# Golden-rule internal conversion with promoting and accepting modes

## Model and conventions

Internal conversion is a radiationless transition between two electronic states of the same spin. The initial state $|2\rangle$ and the final state $|1\rangle$ are diabatic: the nuclear kinetic energy does not couple them. We set $\hbar=1$, so frequencies are energies, and a rate in energy units is divided by $\hbar$ to give an inverse time. Normal coordinates are dimensionless, with $[Q,P]=i$, and $\beta=1/k_BT$.

The two states have opposite parity under a twofold symmetry operation. One mode, the **promoting mode** $Q_u$, is odd. The **accepting modes** $Q_i$ are even. To first order in the coordinates, symmetry places $Q_u$ in the off-diagonal element and the $Q_i$ in the diagonal elements. With the same frequencies in both states, the linear vibronic coupling Hamiltonian is

$$H=\sum_{\alpha=1,2}(h_u+h_\alpha)\,|\alpha\rangle\langle\alpha|+\lambda Q_u\big(|1\rangle\langle2|+|2\rangle\langle1|\big),\tag{1}$$

$$h_u=\frac{\omega_u}{2}(P_u^2+Q_u^2),\qquad h_\alpha=E_\alpha+\sum_i\Big[\frac{\omega_i}{2}(P_i^2+Q_i^2)+\kappa_i^{(\alpha)}Q_i\Big].$$

The potential part of $h_u+h_\alpha$ is called $V_\alpha$. Its minimum is $U_\alpha=E_\alpha-\sum_i(\kappa_i^{(\alpha)})^2/2\omega_i$. The displacements $d_i$, the Huang–Rhys factors $S_i$, the reorganisation energy $\Lambda$ and the zero-phonon gap $E_0$ are

$$d_i=\frac{\kappa_i^{(2)}-\kappa_i^{(1)}}{\omega_i},\qquad S_i=\frac{d_i^2}{2}=\frac{(\kappa_i^{(2)}-\kappa_i^{(1)})^2}{2\omega_i^2},\qquad \Lambda=\sum_iS_i\omega_i,\qquad E_0=U_2-U_1 .$$

We take $\lambda$ real and nonzero and $\Lambda>0$. A continuum of accepting modes is understood as a limit of finite sets in which $\Lambda$ and $\sum_iS_i\omega_i^2$ stay finite. Three further combinations of the parameters are

$$\Delta=\frac{E_2-E_1}{2},\qquad D=\sum_i\frac{(\kappa_i^{(2)}-\kappa_i^{(1)})^2}{4\omega_i},\qquad F=\sum_i\frac{(\kappa_i^{(2)})^2-(\kappa_i^{(1)})^2}{4\omega_i},$$

so that $E_0=2(\Delta-F)$ and $\Lambda=2D$.

## Statement

**Rate.** Let the vibrations start in thermal equilibrium in state 2, with mean occupations $n_j=1/(e^{\beta\omega_j}-1)$ for $j=u,i$. To second order in $\lambda$, the rate of the transition $2\to1$ is

$$k=\frac{\lambda^2}{2}\int_{-\infty}^{\infty}dt\,\Big[(n_u+1)e^{-i\omega_ut}+n_ue^{i\omega_ut}\Big]e^{iE_0t-g(t)},\tag{2}$$

$$g(t)=\sum_iS_i\big[(2n_i+1)(1-\cos\omega_it)+i\sin\omega_it\big].\tag{3}$$

If the integrand is absolutely integrable, $k$ is a continuous function of $E_0$. For a finite set of modes, (2) is a sum of delta functions of $E_0$. It is then read at a finite resolution $\zeta$: averaging over $E_0$ with a normalised Gaussian of standard deviation $\zeta$ multiplies the integrand by $e^{-\zeta^2t^2/2}$.

**High-temperature limit.** Make all vibrational quanta small against $k_BT$ by the scaling

$$\omega_j\to\epsilon\,\omega_j,\qquad S_i\to S_i/\epsilon,\qquad\lambda^2\to\epsilon\,\lambda^2,\qquad\epsilon\to0,\tag{4}$$

at fixed $T$ and $E_0$. This leaves $\Lambda$ and $\lambda^2/\omega_u$ unchanged. The limit is taken at fixed $\zeta$, and $\zeta$ is then sent to zero. The rate takes the Marcus-like form

$$k_{\rm cl}=\frac{\lambda^2}{\omega_u}\sqrt{\frac{\pi k_BT}{\Lambda}}\;e^{-E_b/k_BT},\qquad E_b=\frac{(E_0-\Lambda)^2}{4\Lambda}=\frac{(\Delta-F-D)^2}{2D},\tag{5}$$

with a prefactor proportional to $T^{1/2}$.

**Barrier.** The energy $E_b$ is the height of the lowest point of the conical-intersection seam above the minimum of $V_2$.

## Geometry of the seam

Measure the accepting coordinates from the minimum of $V_2$, with $x_i=Q_i+\kappa_i^{(2)}/\omega_i$. Completing the squares gives

$$V_2=U_2+\frac{\omega_u}{2}Q_u^2+\sum_i\frac{\omega_i}{2}x_i^2,\qquad V_1=U_1+\frac{\omega_u}{2}Q_u^2+\sum_i\frac{\omega_i}{2}(x_i-d_i)^2 .$$

The kinetic energies are equal, so

$$h_2-h_1=V_2-V_1=E_0-\Lambda+Y,\qquad Y=\sum_i\omega_id_ix_i .\tag{6}$$

The adiabatic surfaces are the eigenvalues of the potential matrix,

$$V_\pm=\frac{V_1+V_2}{2}\pm\sqrt{\frac{(V_2-V_1)^2}{4}+\lambda^2Q_u^2}.$$

They meet where $Q_u=0$ and $Y=\Lambda-E_0$. These two conditions define the seam. The splitting grows linearly with the distance from it in the plane of $Q_u$ and $Y$, so the intersection is conical. On the seam the Cauchy–Schwarz inequality gives

$$(\Lambda-E_0)^2=Y^2\le\Big(\sum_i\omega_id_i^2\Big)\Big(\sum_i\omega_ix_i^2\Big)=4\Lambda\,(V_2-U_2).$$

Equality holds at $x_i=d_i(\Lambda-E_0)/2\Lambda$, which lies on the seam. The least height is therefore $(E_0-\Lambda)^2/4\Lambda$. Inserting $E_0=2(\Delta-F)$ and $\Lambda=2D$ gives the second form of $E_b$ in (5).

## First derivation: time correlation function

### Second-order population

Write $H_\alpha=h_u+h_\alpha$. To first order in $\lambda$, a vibrational state $|\chi\rangle$ placed in state 2 at time zero generates in state 1 the amplitude

$$-i\lambda\int_0^tdt'\,e^{-iH_1(t-t')}\,Q_u\,e^{-iH_2t'}|\chi\rangle .$$

Take its squared norm and average over the canonical ensemble of $H_2$, denoted by $\langle\cdots\rangle$. The density operator commutes with $H_2$, so the population of state 1 is

$$w(t)=\lambda^2\int_0^tdt'\int_0^tdt''\,C(t''-t'),\qquad C(t)=\big\langle e^{iH_2t}Q_ue^{-iH_1t}Q_u\big\rangle .$$

Differentiation gives $dw/dt=\lambda^2\int_{-t}^{t}C(t')\,dt'$. The rate is the long-time limit of this slope:

$$k=\lambda^2\int_{-\infty}^{\infty}C(t)\,dt.\tag{7}$$

The operators $h_u$ and $Q_u$ commute with $h_1$ and $h_2$, and the ensemble is a product over modes. Hence

$$C(t)=\langle Q_u(t)Q_u\rangle\,\langle M(t)\rangle,\qquad M(t)=e^{ih_2t}e^{-ih_1t}.$$

### Promoting factor

In terms of boson operators, $Q_u(t)=(c_ue^{-i\omega_ut}+c_u^\dagger e^{i\omega_ut})/\sqrt2$. With $\langle c_uc_u^\dagger\rangle=n_u+1$, $\langle c_u^\dagger c_u\rangle=n_u$ and $\langle c_u^2\rangle=0$,

$$\langle Q_u(t)Q_u\rangle=\tfrac12\big[(n_u+1)e^{-i\omega_ut}+n_ue^{i\omega_ut}\big].\tag{8}$$

### Accepting factor

By (6), $M$ obeys $dM/dt=i[E_0-\Lambda+Y(t)]M$ with $M(0)=1$, where

$$Y(t)=e^{ih_2t}Ye^{-ih_2t}=\sum_i\frac{\omega_id_i}{\sqrt2}\big(c_ie^{-i\omega_it}+c_i^\dagger e^{i\omega_it}\big).$$

The commutator at two times is a number:

$$[Y(t_1),Y(t_2)]=-2i\sum_iS_i\omega_i^2\sin\omega_i(t_1-t_2).$$

All nested commutators therefore vanish, and the Magnus expansion ends with its second term:

$$M(t)=e^{i(E_0-\Lambda)t}\,e^{iX}\,e^{\Omega},\qquad X=\int_0^tY(t_1)\,dt_1,$$

$$\Omega=-\frac12\int_0^tdt_1\int_0^{t_1}dt_2\,[Y(t_1),Y(t_2)]=i\sum_iS_i(\omega_it-\sin\omega_it).$$

The part of $\Omega$ that is linear in $t$ equals $i\Lambda t$ and cancels the factor $e^{-i\Lambda t}$.

The operator $X$ has the form $\sum_i(f_ic_i+f_i^*c_i^\dagger)$, with $f_i=-id_i(1-e^{-i\omega_it})/\sqrt2$ and $|f_i|^2=2S_i(1-\cos\omega_it)$. For an operator linear in the boson operators, averaged in a thermal state of a harmonic Hamiltonian, Bloch's identity states that $\langle e^{iX}\rangle=e^{-\langle X^2\rangle/2}$. Here

$$\tfrac12\langle X^2\rangle=\tfrac12\sum_i|f_i|^2(2n_i+1)=\sum_iS_i(2n_i+1)(1-\cos\omega_it).$$

Collecting the factors gives $\langle M(t)\rangle=e^{iE_0t-g(t)}$ with the function $g$ of (3). Inserting this and (8) into (7) proves (2).

### High-temperature limit

Under the scaling (4), $\omega_j(2n_j+1)\to2k_BT$, and at each fixed $t$ the phases $\omega_jt$ go to zero. Therefore

$$g(t)\to\Lambda k_BT\,t^2+i\Lambda t,\qquad\lambda^2\langle Q_u(t)Q_u\rangle\to\frac{\lambda^2k_BT}{\omega_u}.$$

Since $\operatorname{Re}g\ge0$, the integrand at resolution $\zeta$ is bounded by a constant times $e^{-\zeta^2t^2/2}$. By dominated convergence the limit may be taken under the integral. Sending $\zeta$ to zero afterwards leaves

$$k_{\rm cl}=\frac{\lambda^2k_BT}{\omega_u}\int_{-\infty}^{\infty}e^{i(E_0-\Lambda)t-\Lambda k_BTt^2}dt=\frac{\lambda^2k_BT}{\omega_u}\sqrt{\frac{\pi}{\Lambda k_BT}}\;e^{-(E_0-\Lambda)^2/4\Lambda k_BT},$$

which is (5).

## Second derivation: sum over vibrational levels

### Golden rule

Take a finite set of modes, and let $\varphi_m$ be the normalised oscillator eigenfunctions. An accepting mode has the eigenfunctions $\varphi_m(x_i)$ in state 2 and $\varphi_{m'}(x_i-d_i)$ in state 1. The promoting mode has the same eigenfunctions in both states. Let $p_i=m_i'-m_i$ and $\sigma=m_u'-m_u$ be the changes of the quantum numbers. The zero-point energies cancel, and Fermi's golden rule reads

$$k=2\pi\lambda^2\sum_{\mathbf m,\mathbf m'}\rho_{\mathbf m}\,\big|\langle\mathbf m'|Q_u|\mathbf m\rangle\big|^2\,\delta\Big(E_0-\sigma\omega_u-\sum_ip_i\omega_i\Big).\tag{9}$$

The thermal populations are $\rho_{\mathbf m}=\prod_j(1-z_j)z_j^{m_j}$, with $z_j=e^{-\beta\omega_j}$. The matrix element is also a product over modes, so each mode can be summed separately at fixed $\sigma$ and $p_i$.

### Selection rule of the promoting mode

The recurrence $Q\varphi_m=\sqrt{(m+1)/2}\,\varphi_{m+1}+\sqrt{m/2}\,\varphi_{m-1}$ restricts $\sigma$ to $\pm1$. The squared elements are $(m_u+1)/2$ and $m_u/2$. Their thermal means are $(n_u+1)/2$ for $\sigma=+1$ and $n_u/2$ for $\sigma=-1$.

### Franck–Condon factors

Consider one accepting mode with $S>0$ and drop its index. The Hermite generating function is

$$\sum_m\varphi_m(x)\frac{s^m}{\sqrt{m!}}=\pi^{-1/4}\exp\Big(-\frac{x^2}{2}+\sqrt2\,sx-\frac{s^2}{2}\Big).$$

Multiply it by the same series with $x-d$ in place of $x$ and $r$ in place of $s$, and integrate over $x$. The Gaussian integral generates the overlaps $O_{m'm}=\int\varphi_{m'}(x-d)\varphi_m(x)\,dx$:

$$\sum_{m',m}O_{m'm}\frac{r^{m'}s^m}{\sqrt{m'!\,m!}}=\exp\Big[-\frac S2+rs+\frac{d}{\sqrt2}(s-r)\Big].$$

For $p\ge0$, the coefficient of $r^{m+p}s^m$ on the right is

$$e^{-S/2}\Big(-\frac d{\sqrt2}\Big)^p\sum_{l=0}^m\frac{(-S)^l}{(m-l)!\,l!\,(l+p)!}.$$

The finite sum is $L_m^p(S)/(m+p)!$, where $L_m^p$ is the associated Laguerre polynomial. Thus

$$O_{m+p,m}^2=e^{-S}S^p\,\frac{m!}{(m+p)!}\,\big[L_m^p(S)\big]^2 .\tag{10}$$

Exchanging $r$ and $s$ is equivalent to reversing the sign of $d$, so $O_{m'm}^2=O_{mm'}^2$.

### Thermal sum

The probability that the mode gains $p$ quanta is $W_p=(1-z)\sum_mz^mO_{m+p,m}^2$. For $0<z<1$ and $p\ge0$, the Hille–Hardy formula at equal arguments states that

$$\sum_{m=0}^\infty\frac{m!\,z^m}{(m+p)!}\big[L_m^p(S)\big]^2=\frac{(S\sqrt z)^{-p}}{1-z}\,e^{-2Sz/(1-z)}\,I_p\Big(\frac{2S\sqrt z}{1-z}\Big),$$

with $I_p$ the modified Bessel function. Using $z/(1-z)=n$ and $\sqrt z/(1-z)=\sqrt{n(n+1)}$ gives

$$W_p=e^{-S(2n+1)}\Big(\frac{n+1}{n}\Big)^{p/2}I_p\big(2S\sqrt{n(n+1)}\big).\tag{11}$$

A loss of $p$ quanta involves the same squared overlaps, with the initial level higher by $p$. Hence $W_{-p}=z^pW_p$, and since $I_{-p}=I_p$, (11) holds for negative $p$ as well. At $T=0$ the initial level is $m=0$, and (10) gives $W_p=e^{-S}S^p/p!$ for $p\ge0$.

The golden rule (9) now becomes

$$k=\pi\lambda^2\sum_{\{p_i\}}\prod_iW_{p_i}^{(i)}\Big[(n_u+1)\,\delta\Big(E_0-\omega_u-\sum_ip_i\omega_i\Big)+n_u\,\delta\Big(E_0+\omega_u-\sum_ip_i\omega_i\Big)\Big].\tag{12}$$

The promoting mode gains or loses one quantum, and the accepting modes take up the remaining energy $E_0\mp\omega_u$.

### Resummation

Insert the power series of $I_p$ into (11). With $\mu_+=S(n+1)$ and $\mu_-=Sn$,

$$W_p=e^{-\mu_+-\mu_-}\sum_{l\ge\max(0,-p)}\frac{\mu_+^{\,l+p}\,\mu_-^{\,l}}{(l+p)!\;l!}.$$

So $p$ is distributed as the difference of two independent Poisson variables with means $\mu_+$ and $\mu_-$. This form includes the case $T=0$, where $\mu_-=0$. Summing the two exponential series gives

$$\sum_pW_pe^{-ip\omega t}=\exp\big[\mu_+(e^{-i\omega t}-1)+\mu_-(e^{i\omega t}-1)\big]=e^{-S[(2n+1)(1-\cos\omega t)+i\sin\omega t]}.$$

Write each delta function in (12) as $\delta(y)=(2\pi)^{-1}\int e^{iyt}dt$. The sums over the $p_i$ then factorise, and their product is $e^{-g(t)}$. The constant in front is $\pi\lambda^2/2\pi=\lambda^2/2$. This proves (2) and (3).

### High-temperature limit

A Poisson variable has a variance equal to its mean. The accepted energy $\sum_ip_i\omega_i$ therefore has the mean $\sum_iS_i\omega_i=\Lambda$ and the variance $\sum_iS_i\omega_i^2(2n_i+1)$. Under (4) this variance tends to $2\Lambda k_BT$, and all the Poisson means diverge. By the central limit theorem, the distribution of the accepted energy tends to a Gaussian.

The shifts $\pm\omega_u$ in (12) vanish in the limit, and the total weight $\pi\lambda^2(2n_u+1)$ tends to $2\pi\lambda^2k_BT/\omega_u$. The delta functions select the Gaussian density at $E_0$:

$$k_{\rm cl}=\frac{2\pi\lambda^2k_BT}{\omega_u}\,\frac{e^{-(E_0-\Lambda)^2/4\Lambda k_BT}}{\sqrt{4\pi\Lambda k_BT}}.$$

This is again (5). The power $T^{1/2}$ is the product of a factor $T$ from the mean square of $Q_u$ and a factor $T^{-1/2}$ from the normalisation of the Gaussian.

## What each route assumes

**Both routes** start from the Hamiltonian (1): harmonic modes with common frequencies and normal coordinates, a coupling linear in $Q_u$, and no displacement of the promoting mode. Both take a thermal initial ensemble in state 2 and work to second order in $\lambda$. In both, the promoting mode enters through its mean occupation. Equation (2) therefore also holds for any mixture of its number states that is uncorrelated with the accepting modes, with $n_u$ the mean of that mixture.

**The correlation-function route** needs no eigenfunctions. It uses a stationary ensemble to reduce the double time integral to (7). It uses the linearity of the gap (6) in the coordinates to end the Magnus series, and the Gaussian character of the thermal state to apply Bloch's identity. The long-time limit requires an integrable $C(t)$ or a finite resolution. The classical limit rests on dominated convergence, and it applies to a continuum as well as to a finite set of modes.

**The level-sum route** takes the golden rule (9) as its premise, with the delta functions averaged over $E_0$. It needs the eigenfunctions of a finite set of modes, and a continuum is reached afterwards. Equal frequencies in the two states make the energy balance depend on the changes $p_i$ and not on the initial levels. Equations (9) and (10) hold for any level populations; the Boltzmann form for the accepting modes enters with the Hille–Hardy formula. The classical limit rests on the central limit theorem.

**Neither route** assumes that the nuclei pass through the seam, where the coupling $\lambda Q_u$ vanishes. Each obtains $E_b$ as the exponent of a Gaussian, and the Cauchy–Schwarz argument identifies it with the seam minimum.

## Example: a model defect in a semiconductor

Consider a point defect with a mirror plane and two localised states of opposite parity. All its parameters are assumed, and the results belong to the model. The gap $E_0$ is 650 meV. An odd local mode has a quantum $\omega_u$ of 40 meV and a coupling $\lambda$ of 5 meV. Two even local modes $a$ and $b$ have quanta of 30 meV and 55 meV, with Huang–Rhys factors 3 and 2. A band of even lattice modes has the assumed density

$$\sum_{i\in\rm band}S_i\,\delta(\omega-\omega_i)=\frac{\eta}{\omega}\,e^{-\omega/\omega_c},$$

with $\eta$ equal to 10 and $\omega_c$ equal to 10 meV. The band adds $\eta\omega_c$ to $\Lambda$. In total $\Lambda$ is 300 meV, and the seam minimum lies at a height $E_b$ of 102 meV.

To find the band's part of $g$, expand $2n+1=1+2\sum_{l\ge1}e^{-l\beta\omega}$ and use $\int_0^\infty e^{-\tau\omega}(1-e^{-i\omega t})\,d\omega/\omega=\ln(1+it/\tau)$ for $\tau>0$. The product formula of the gamma function sums the thermal terms:

$$g_{\rm band}(t)=\eta\ln(1+i\omega_ct)+2\eta\ln\frac{\Gamma(1+\theta)}{|\Gamma(1+\theta+ik_BTt)|},\qquad\theta=\frac{k_BT}{\omega_c}.$$

The thermal terms and the local modes add non-negative amounts to $\operatorname{Re}g$. Hence $|e^{-g}|\le(1+\omega_c^2t^2)^{-\eta/2}$, and for $\eta>1$ the integral (2) converges absolutely without any averaging.

At $T=0$ the band factor $(1+i\omega_ct)^{-\eta}$ equals $\int G(y)e^{-iyt}dy$, where $G(y)=y^{\eta-1}e^{-y/\omega_c}/[\Gamma(\eta)\,\omega_c^\eta]$ for $y>0$ and $G=0$ otherwise. The level sum (12) becomes

$$k=\pi\lambda^2e^{-S_a-S_b}\sum_{p,q\ge0}\frac{S_a^p\,S_b^q}{p!\,q!}\,G(E_0-\omega_u-p\omega_a-q\omega_b).$$

This sum gives 9.213 × 10⁹ s⁻¹, and the time integral (2) gives 9.213 × 10⁹ s⁻¹. The classical rate (5) vanishes as $T\to0$. At finite temperature, (2) and (5) give the following values.

| $T$ (K) | $k$ (s⁻¹) | $k_{\rm cl}$ (s⁻¹) | $k/k_{\rm cl}$ |
|---|---|---|---|
| 100 | 1.17 × 10¹⁰ | 2.04 × 10⁶ | 5720 |
| 300 | 3.82 × 10¹⁰ | 9.52 × 10⁹ | 4.01 |
| 600 | 1.33 × 10¹¹ | 9.70 × 10¹⁰ | 1.37 |
| 1200 | 3.91 × 10¹¹ | 3.68 × 10¹¹ | 1.06 |

The ratio exceeds 1 in each row and falls as the temperature rises. Applying the scaling (4) at 300 K, with $\epsilon$ equal to 0.01, changes the ratio from 4.01 to 1.0002.

The temperature is varied in the figure for the unscaled model, with $E_0$ fixed at 650 meV and $\Lambda$ at 300 meV; the curve is the classical rate (5), and the points are the four tabulated values of (2). On cooling, $k_{\rm cl}$ falls steeply because of the barrier $E_b$, whereas $k$ levels off towards its $T=0$ value, marked by the horizontal line. On heating, the points approach the curve, and at 1200 K the two rates differ only by a factor of 1.06.

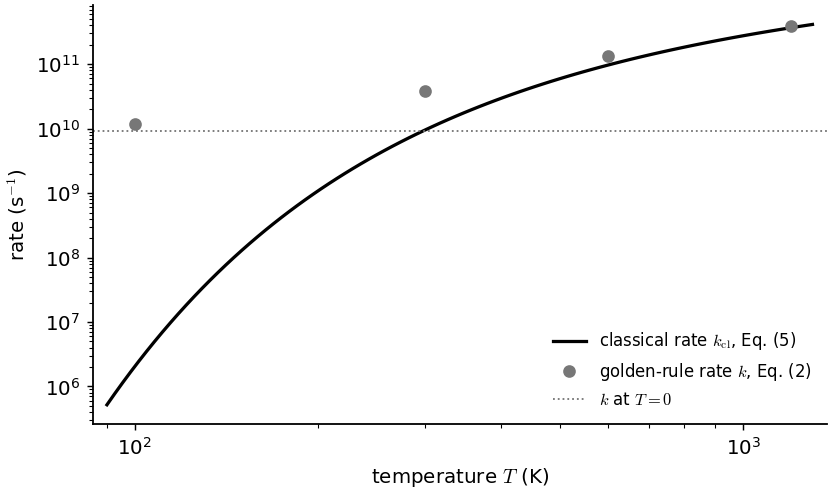

